Dear colleague,

The minimum aperture width of your current-aperture vertical transistor follows from a model with two electron levels and one unknown: the number of electrons that the aperture loses to each blocking region.

**The model**

Let $x$ run across the aperture, which occupies $|x|<L_{ap}/2$ and has a blocking region on either side. Current flows at right angles to $x$, through the layer thickness $t$. The gate width $W_G$ is the length of the aperture stripe in the third direction, counted once per aperture. I take the cross-section to be the same at every depth, so the electrostatics is one-dimensional and the conductance is that of the aperture alone. Both blocks are wide enough to keep a neutral interior, and they share one Fermi level $E_F$ with the aperture. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform, and $q>0$ is the elementary charge.

Ionised donors of density $N_D$ fill the whole layer. Their electrons have two levels to choose from:

1. A conduction level $E_C(x)$, which holds any number of electrons and gives them a mobility $\mu$.
2. An acceptor level $E_C(x)-\Delta$, which stands for the implanted Mg. Its density is $N_{Mg}>N_D$ in the blocks and zero in the aperture. An acceptor is neutral when empty and negative when filled, and it carries no current.

There are no holes. The occupations are those of lowest total energy, which is the zero-temperature limit.

Begin with a state that is neutral at every point. The aperture then holds $N_D$ conduction electrons per unit volume. In the blocks the donors' electrons sit on acceptors, which leaves empty acceptors at the net density

$$N_A=N_{Mg}-N_D .$$

**Solution**

Move $\sigma$ electrons per unit wall area from each side of the aperture into the adjacent block, taking the nearest electrons and filling the nearest acceptors. This empties a layer of width $\sigma/N_D$ and charge density $+qN_D$. It fills a layer of width $\sigma/N_A$ and charge density $-qN_A$.

By Gauss's law the field magnitude is a triangle with peak $q\sigma/\varepsilon$ at the wall and base $\sigma/N_*$, where

$$\frac1{N_*}=\frac1{N_D}+\frac1{N_A}.$$

The area of the triangle is the potential step between the aperture centre and the neutral block,

$$V(\sigma)=\frac{q\sigma^2}{2\varepsilon N_*}.$$

Each transferred electron gives up the level separation $\Delta$. The field $\mathcal E$ costs $\int\tfrac12\varepsilon\mathcal E^2dx$, and the mean square of a triangle is one third of its squared peak. The energy per unit area of one wall is therefore

$$U(\sigma)=-\Delta\,\sigma+\frac{q^2\sigma^3}{6\varepsilon N_*},\qquad 0\le\sigma\le\frac{N_DL_{ap}}2 .$$

The upper limit says that each wall can take at most half of the aperture's electrons.

The slope $dU/d\sigma=qV(\sigma)-\Delta$ starts negative, rises monotonically and vanishes at $\sigma_0=\sqrt{2\varepsilon N_*\Delta}/q$. The emptied width at that point is

$$w=\frac{\sigma_0}{N_D}=\sqrt{\frac{2\varepsilon\Delta\,N_A}{q^2N_D(N_A+N_D)}} .\tag{1}$$

There are two cases.

- **Open aperture, $L_{ap}>2w$.** The minimum lies at $\sigma_0$, inside the allowed range. A neutral core of width $L_{ap}-2w$ keeps its electrons, and $qV=\Delta$.
- **Closed aperture, $L_{ap}\le2w$.** The energy falls all the way to the upper limit, so $\sigma=N_DL_{ap}/2$. No conduction electron remains, and $qV=\Delta\,(L_{ap}/2w)^2$.

No other charge profile has a lower energy. The total energy is a term linear in the occupations plus a non-negative quadratic field energy, so it is convex. A state is then a global minimum if levels below $E_F$ are full, levels above it are empty, and partly filled levels lie at it.

To check this, put $E_F$ at the partly filled acceptor level of the neutral blocks. Going inward, $E_C-E_F$ falls monotonically from $\Delta$ to $\Delta-qV$. The acceptors of the filled layers thus lie below $E_F$, and the conduction level of the blocks and the emptied layers lies above it. In the open case the conduction level meets $E_F$ in the core, as required. In the closed case it stays above $E_F$, or just touches it at $L_{ap}=2w$, leaving at the centre the barrier

$$\Phi=\Delta\left[1-\left(\frac{L_{ap}}{2w}\right)^2\right].\tag{2}$$

Now apply a small voltage $\delta V$ across the thickness. To first order, the remaining $N_DL_{ap}-2\sigma$ electrons per unit area drift at the speed $\mu\,\delta V/t$. The zero-bias conductance $G$ per gate width is

$$\frac{G}{W_G}=\frac{q\mu}{t}\,(N_DL_{ap}-2\sigma)=\begin{cases}\dfrac{q\mu N_D\,(L_{ap}-2w)}{t},&L_{ap}>2w,\\ 0,&L_{ap}\le2w.\end{cases}\tag{3}$$

The model conducts if and only if $L_{ap}>2w$. If you plot $G/W_G$ against $L_{ap}$, the slope gives $q\mu N_D/t$, and the intercept on the width axis gives $2w$ independently of the mobility.

**Numbers**

Your aperture has $N_D$ = 3.0 × 10¹⁶ cm$^{-3}$. For a model of the gallium oxide layer I assume $N_{Mg}$ = 1.0 × 10¹⁸ cm$^{-3}$, $\Delta$ = 3.5 eV, $\varepsilon_r$ = 10, $\mu$ = 100 cm$^2$/(V s) and $t$ = 1000 nm. The results below belong to this model.

Equation (1) gives $w$ = 354 nm, so the minimum aperture width is $2w$ = **707 nm**. Each wall of an open aperture takes $\sigma_0$ = 1.06 × 10¹² electrons per cm$^2$ and stores them in a layer 10.9 nm wide. Equations (2) and (3) give:

| $L_{ap}$ (nm) | Neutral core (nm) | Central barrier (eV) | $G/W_G$ (mS/mm) |
|---|---|---|---|
| 400 | 0 | 2.38 | 0 |
| 600 | 0 | 0.982 | 0 |
| 1000 | 293 | 0 | 14.1 |
| 2000 | 1293 | 0 | 62.1 |
| 4000 | 3293 | 0 | 158 |

In terms of the Mg density, Eq. (1) reads

$$w^2=\frac{2\varepsilon\Delta}{q^2}\left(\frac1{N_D}-\frac1{N_{Mg}}\right).$$

A heavier implant therefore raises $2w$, but not beyond 718 nm at your doping. Solved for the donor density, the same relation says that an aperture is open when $1/N_D<1/N_{Mg}+q^2L_{ap}^2/(8\varepsilon\Delta)$. Opening the 400 nm aperture takes $N_D$ above 8.82 × 10¹⁶ cm$^{-3}$.

The plot below shows $G/W_G$ from Eq. (3) against $L_{ap}$ for your donor density and for half and twice that density, with $N_{Mg}$, $\Delta$, $\varepsilon_r$, $\mu$ and $t$ held at the values above. Each curve stays at zero up to its own minimum width $2w$, which is 707 nm at your doping, and then rises in a straight line. A higher donor density both opens the aperture at a smaller width and steepens the line, whose slope is $q\mu N_D/t$.

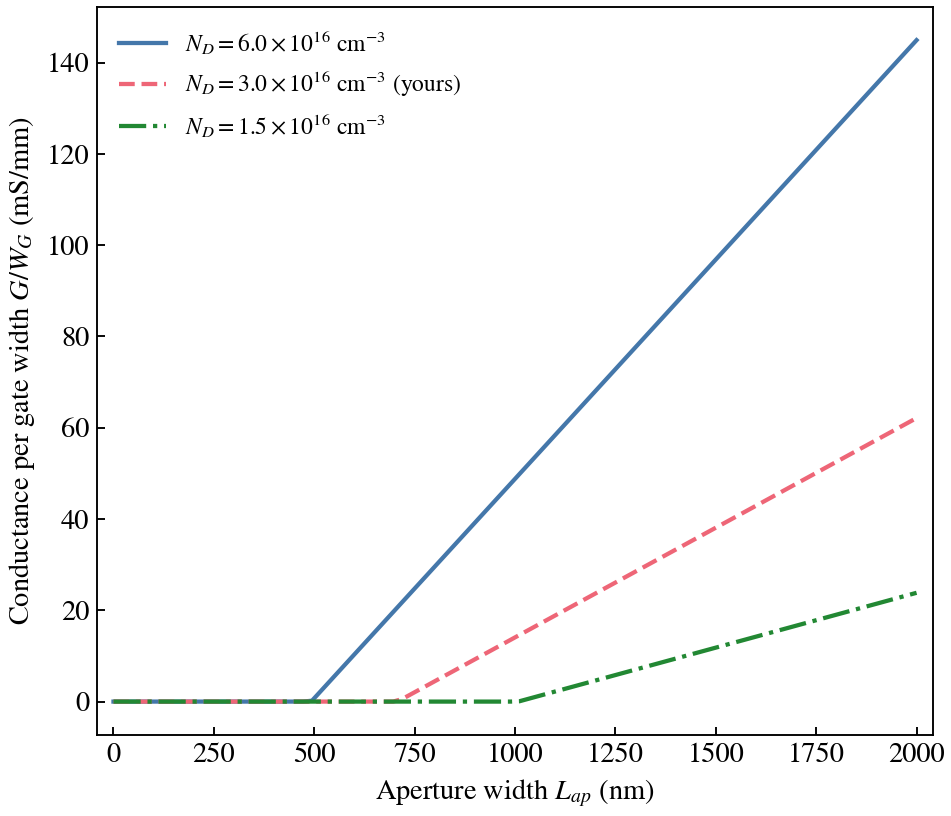

**Comparison with the general statement**

The general statement rests on the depletion approximation for an abrupt junction with built-in voltage $V_{bi}$. It takes sharply bounded layers of charge density $+qN_D$ and $-qN_A$, with widths $w$ and $b$. Neutrality, $N_Dw=N_Ab$, and the potential step, $V_{bi}=q(N_Dw^2+N_Ab^2)/2\varepsilon$, give

$$w=\sqrt{\frac{2\varepsilon V_{bi}N_A}{qN_D(N_A+N_D)}},\tag{4}$$

and the undepleted core has the conductance (3). In the two-level model the sharp boundaries are a result of the minimisation, and Eq. (1) coincides with Eq. (4). The model also fixes the meaning of the symbols: $N_A$ is the acceptor density net of the donors, and $qV_{bi}=\Delta$ is the depth of the acceptor below the conduction level.

To see what depends on the sharp occupations, take $T$ = 300 K. Give the aperture electrons the Boltzmann density $N_ce^{-(E_C-E_F)/k_BT}$, with an assumed $N_c$ = 4.0 × 10¹⁸ cm$^{-3}$. Give the acceptors Fermi occupations with an assumed degeneracy factor of 1, and leave free carriers out of the blocks. Neutrality puts $E_C-E_F$ at $k_BT\ln(N_c/N_D)$ in a wide aperture and at $\Delta+k_BT\ln(N_A/N_D)$ in the blocks, so

$$qV_{bi}=\Delta+k_BT\ln(N_A/N_c).$$

This gives $V_{bi}$ = 3.46 V, for which Eq. (4) yields $2w$ = 704 nm.

For an isolated wall, let $u$ be the magnitude of the band bending in units of $k_BT$, measured from the neutral interior on each side. The charge density is $qN_D(1-e^{-u})$ in the aperture and $qN_D-qN_{Mg}/[1+(N_A/N_D)e^{-u}]$ in the block. Integrating Poisson's equation once on each side and matching the fields at the wall gives the transferred sheet density $\sigma_T$:

$$\frac{q^2\sigma_T^2}{2\varepsilon k_BT}=N_D\left(u_n-1+e^{-u_n}\right)=N_Au_p+N_{Mg}\ln\frac{N_D+N_Ae^{-u_p}}{N_{Mg}} .$$

Here $u_n$ and $u_p$ are the bendings at the wall on the aperture and block sides, and $u_n+u_p=qV_{bi}/k_BT$. As $T\to0$ the terms linear in $u_n$ and $u_p$ dominate, and $\sigma_T$ returns to $\sigma_0$. At 300 K the solution is $u_n$ = 126 and $u_p$ = 7.48.

A wide aperture has two such walls, so its conductance approaches the straight line of Eq. (3) with $w$ replaced by $\sigma_T/N_D$. The intercept is 691 nm, which is 1.7 percent below the value from Eq. (4). Since the Boltzmann density is positive at every width, the conductance at finite temperature has no sharp zero, and you should read the minimum aperture width as this intercept.